# Fixed thickness in the Dodson–Tsao model: maximum rate and incubation under growth

**System.** Tensile Si film on a relaxed SiGe buffer. Threading arms inherited from the buffer glide in the film and leave misfit segments at the interface.

**Conventions.** All strains are positive magnitudes.

- $f$: misfit between film and buffer
- $g$: strain relieved by misfit segments, equal along the two in-plane ⟨110⟩ directions
- $s(h)$: strain that a film of thickness $h$ can hold in equilibrium
- $a=f-s(h)$: excess strain before relaxation; $a-g$ is the excess strain left
- $g_0$: source term, standing for the inherited arms
- $K$: rate constant at fixed temperature
- $t=0$: film coherent ($g=0$) at thickness $h$; relaxation before this moment is taken as frozen

## 1. Result at fixed thickness

Model premises: glide speed $\propto a-g$, mobile arm density $\propto (a-g)(g+g_0)$. The product gives

$$\dot g=R(g)=K(a-g)^2(g+g_0).$$

With $a$ constant,

$$\frac{dR}{dg}=K(a-g)(a-2g_0-3g).$$

For $0\le g<a$ the sign is that of the last bracket. Hence, for $g_0<a/2$,

$$g_*=\frac{a-2g_0}{3},\qquad R_*=\frac{4K(a+g_0)^3}{27}.$$

- $g_0<a/2$: the rate first rises. This is the accelerating incubation stage.
- $g_0\ge a/2$: the rate falls from the start, and its largest value is $R(0)=Ka^2g_0$.

## 2. Where the assumption enters

The step from $\dot g=R$ to "the maximum lies at $dR/dg=0$" uses $\dot a=0$. If deposition continues, $s(h)$ changes, so $a$ depends on time and

$$\dot R=\frac{\partial R}{\partial a}\,\dot a+\frac{\partial R}{\partial g}\,\dot g .$$

Keep $K$, $g_0$ and $f$ constant. New layers take the in-plane lattice of the film below, so one $g$ describes the whole film. Inserting $\dot g=R$:

$$\dot R=K(a-g)(g+g_0)\,Q,\qquad Q=2\dot a+K(a-g)^2(a-2g_0-3g).$$

The growth term $2\dot a$ is what the fixed-thickness result drops.

## 3. Incubation condition under growth

Set $g=0$ and require $Q>0$:

$$\boxed{\,g_0<\frac a2+\frac{\dot a}{Ka^2}\,}$$

Here $a$ and $\dot a$ are taken at $t=0$. No expansion in $\dot a$ was made. For $\dot a>0$ growth widens the range of $g_0$ with an accelerating start: deposition raises the driving strain while the sources are still being built up.

## 4. First correction to the maximum

Work to first order in $\dot a$, with $g_0<a/2$. From here on $a$ and $\dot a$ denote the values at $t=0$, and $S=a+g_0$.

**Time to the maximum.** At zeroth order,

$$Kt_*=\int_0^{g_*}\frac{dg}{(a-g)^2(g+g_0)}.$$

Partial fractions:

$$\frac{1}{(a-g)^2(g+g_0)}=\frac1{S^2}\left[\frac1{g+g_0}+\frac1{a-g}\right]+\frac1S\,\frac1{(a-g)^2}.$$

At the upper limit $g_*+g_0=S/3$ and $a-g_*=2S/3$. Therefore

$$t_*=\frac{\Lambda}{KS^2},\qquad \Lambda=\ln\frac{a}{2g_0}+\frac12-\frac{g_0}{a}.$$

**Excess strain at the maximum.** It has grown to $a+\dot a t_*$.

**Position.** Solve $Q=0$ with this value. In the term that already carries $\dot a$, put $a-g=2S/3$:

$$3g=a+\dot a t_*-2g_0+\frac{2\dot a}{K(2S/3)^2}.$$

So the maximum shifts by

$$\delta g=\frac{\dot a}{KS^2}\left(\frac{\Lambda}{3}+\frac32\right).$$

**Height.** $R$ is stationary in $g$ at $g_*$, so $\delta g$ does not change the height at first order. The change of $a$ does:

$$\boxed{\,R_{\max}=\frac{4KS^3}{27}\,\bigl(1+3\epsilon\Lambda\bigr),\qquad \epsilon=\frac{\dot a}{KS^3}\,}$$

**Reading.** The correction is the gain in $a$ during incubation, passed through the cube: $3\epsilon\Lambda=3\dot a t_*/S$.

**Using the current excess strain instead.** Let $a$ in the fixed-thickness formula be the value at the moment of the maximum. The first-order term is then absorbed. What remains comes from the growth term in $Q$, which displaces $g$ by $3\dot a/(2KS^2)$ from the stationary point. With $\partial^2R/\partial g^2=-2KS$ there, the relative change of height is

$$-\frac{243}{16}\,\epsilon^2$$

at leading order. The fixed-thickness formula thus survives growth to first order if it is fed with the current $a$, and fails at first order if it is fed with the starting $a$.

## 5. The growth term from force balance

Premises: isotropic elasticity, one dislocation type with Burgers vector length $b$, angle $\beta$ between line and Burgers vector with $\cos\beta=1/2$, in-plane edge component $b/2$, and line-energy logarithm $\ln(h/b)+1$. With shear modulus $\mu$ and Poisson ratio $\nu$, the film force on an arm equals the line tension at strain $s$:

$$\frac{2\mu(1+\nu)}{1-\nu}\,s\,h\,\frac b2=\frac{\mu b^2(1-\nu/4)}{4\pi(1-\nu)}\left(\ln\frac hb+1\right).$$

Hence

$$s(h)=\frac Bh\left(\ln\frac hb+1\right),\qquad B=\frac{b(1-\nu/4)}{4\pi(1+\nu)}.$$

For growth rate $G=\dot h$,

$$\dot a=-G\frac{ds}{dh}=\frac{GB}{h^2}\ln\frac hb .$$

This is positive for $h>b$: a thicker film holds less strain in equilibrium.

**Poisson ratio.** For uniaxial stress along [001] of a cubic crystal, zero transverse stress gives $\nu=C_{12}/(C_{11}+C_{12})$. This $\nu$ is put into the isotropic formulas as a model choice. Compiled values for Si (Oses 2018) are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa, so $\nu=$ 0.279.

## 6. Size in the tensile Si film

Conditions: $h=$ 20 nm at $t=0$, $G=$ 0.01 nm/s.

Assumed model parameters: $f=$ 1 %, $b=$ 0.38 nm, $K=$ 1000 s$^{-1}$, $g_0=$ 0.05 %. The numbers below are therefore those of the model film.

| Quantity | Value |
|---|---|
| equilibrium strain $s$ | 0.546 % |
| excess strain $a$ | 0.454 % |
| growth term $\dot a$ | 2.18 × 10⁻⁶ s$^{-1}$ |
| $\epsilon$ | 0.0170 |
| $\Lambda$ | 1.90 |
| time to maximum $t_*$ | 74.9 s |
| thickness added in $t_*$ | 0.749 nm |

**Incubation limit.** Fixed thickness: $a/2=$ 0.227 %. With growth: 0.238 %. The limit rises by 4.66 % of itself. The assumed $g_0$ lies below both limits, so the film has an accelerating stage with or without growth.

**Position of the maximum.** Fixed thickness: $g_*=$ 0.118 %. Shift: $\delta g=$ 0.0183 %, which is 15.5 % of $g_*$.

**Height of the maximum.** Fixed thickness: $R_*=$ 1.90 × 10⁻⁵ s$^{-1}$. First correction: $3\epsilon\Lambda=$ 9.73 %, which gives 2.08 × 10⁻⁵ s$^{-1}$.

**With the current $a$.** The remaining relative change is $-$0.441 %.

### Check without expansion

Keep the full $a(t)=f-s(h+Gt)$, which increases with time. Let $t(g)$ be the moment at which the relieved strain reaches $g<a$, with $a$ the starting value.

1. The fixed-thickness time $t_0(g)$ uses too small a driving strain, so $t(g)\le t_0(g)$.
2. Then $a(t(g))\le a(t_0(g))$. Integrating $1/R$ with $a(t_0(g))$ gives a time $t_1(g)\le t(g)$.
3. At given $g<a$ the rate increases with $a$. The rate at this $g$ therefore lies between its values at $t_1$ and $t_0$.

At $g=g_*+\delta g$ the rate lies between 1.100 and 1.106 times $R_*$. The first-order formula gives 1.097 times $R_*$. Since the lower bound exceeds 1, the growing film does pass the fixed-thickness maximum rate.

The fixed-thickness rate is compared with the upper bound for the growing film, the rate taken at $t_0(g)$, as functions of the relieved strain $g$ for $f=$ 1 %, $b=$ 0.38 nm, $K=$ 1000 s$^{-1}$, $g_0=$ 0.05 %, $G=$ 0.01 nm/s and a starting thickness of 20 nm. The two curves start together, but the one with growth peaks higher and at a larger $g$. The vertical lines mark the fixed-thickness position $g_*$ and the first-order position $g_*+\delta g$.

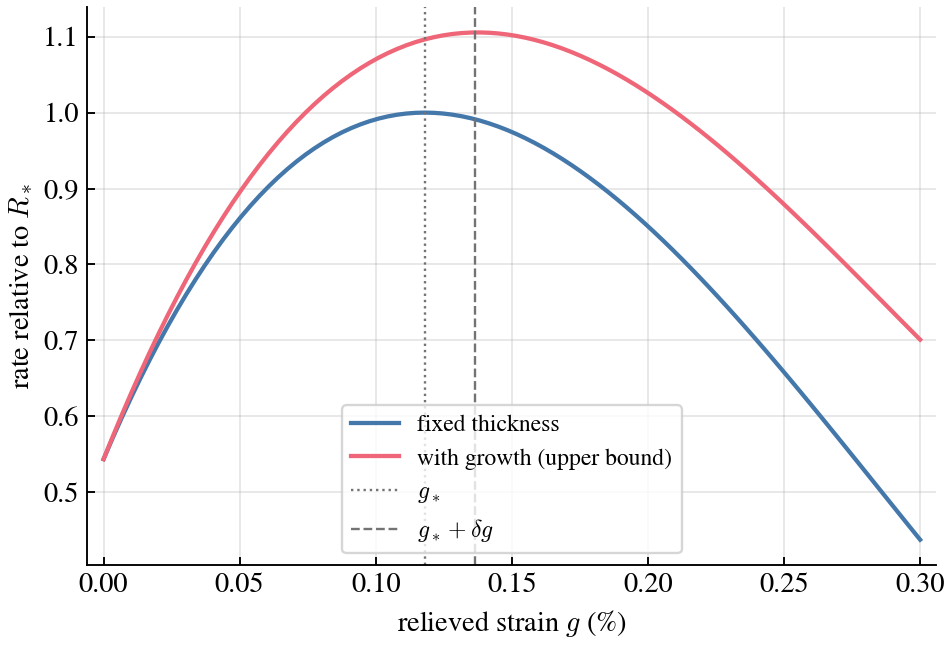

### Role of the inherited arms

Same film, with two further assumed values of $g_0$:

| $g_0$ (%) | $t_*$ (s) | $3\epsilon\Lambda$ (%) |
|---|---|---|
| 0.02 | 128 | 17.7 |
| 0.05 | 74.9 | 9.73 |
| 0.1 | 35.8 | 4.23 |

The trend follows from the formulas. At fixed $a$,

$$\frac{d\Lambda}{dg_0}=-\frac1{g_0}-\frac1a<0,$$

and $\epsilon\propto S^{-3}$ also falls as $g_0$ rises. More inherited arms shorten incubation, so growth has less time to raise $a$ before the maximum.

## 7. Exercises

**1.** Which growth rate keeps the first correction to the height at 5 % for $g_0=$ 0.05 %?

*Solution.* $\dot a\propto G$, while $\Lambda$, $K$ and $S$ do not depend on $G$. The correction is proportional to $G$, so $G$ must be scaled by the ratio of the two corrections: $G=$ 0.00514 nm/s.

**2.** How does the first correction to the height vanish as $g_0$ approaches $a/2$ from below?

*Solution.* Put $g_0=\frac a2(1-x)$. Then

$$\Lambda=-\ln(1-x)+\frac x2=\frac{3x}{2}+O(x^2).$$

The correction vanishes linearly in $x$, because the time to the fixed-thickness maximum does.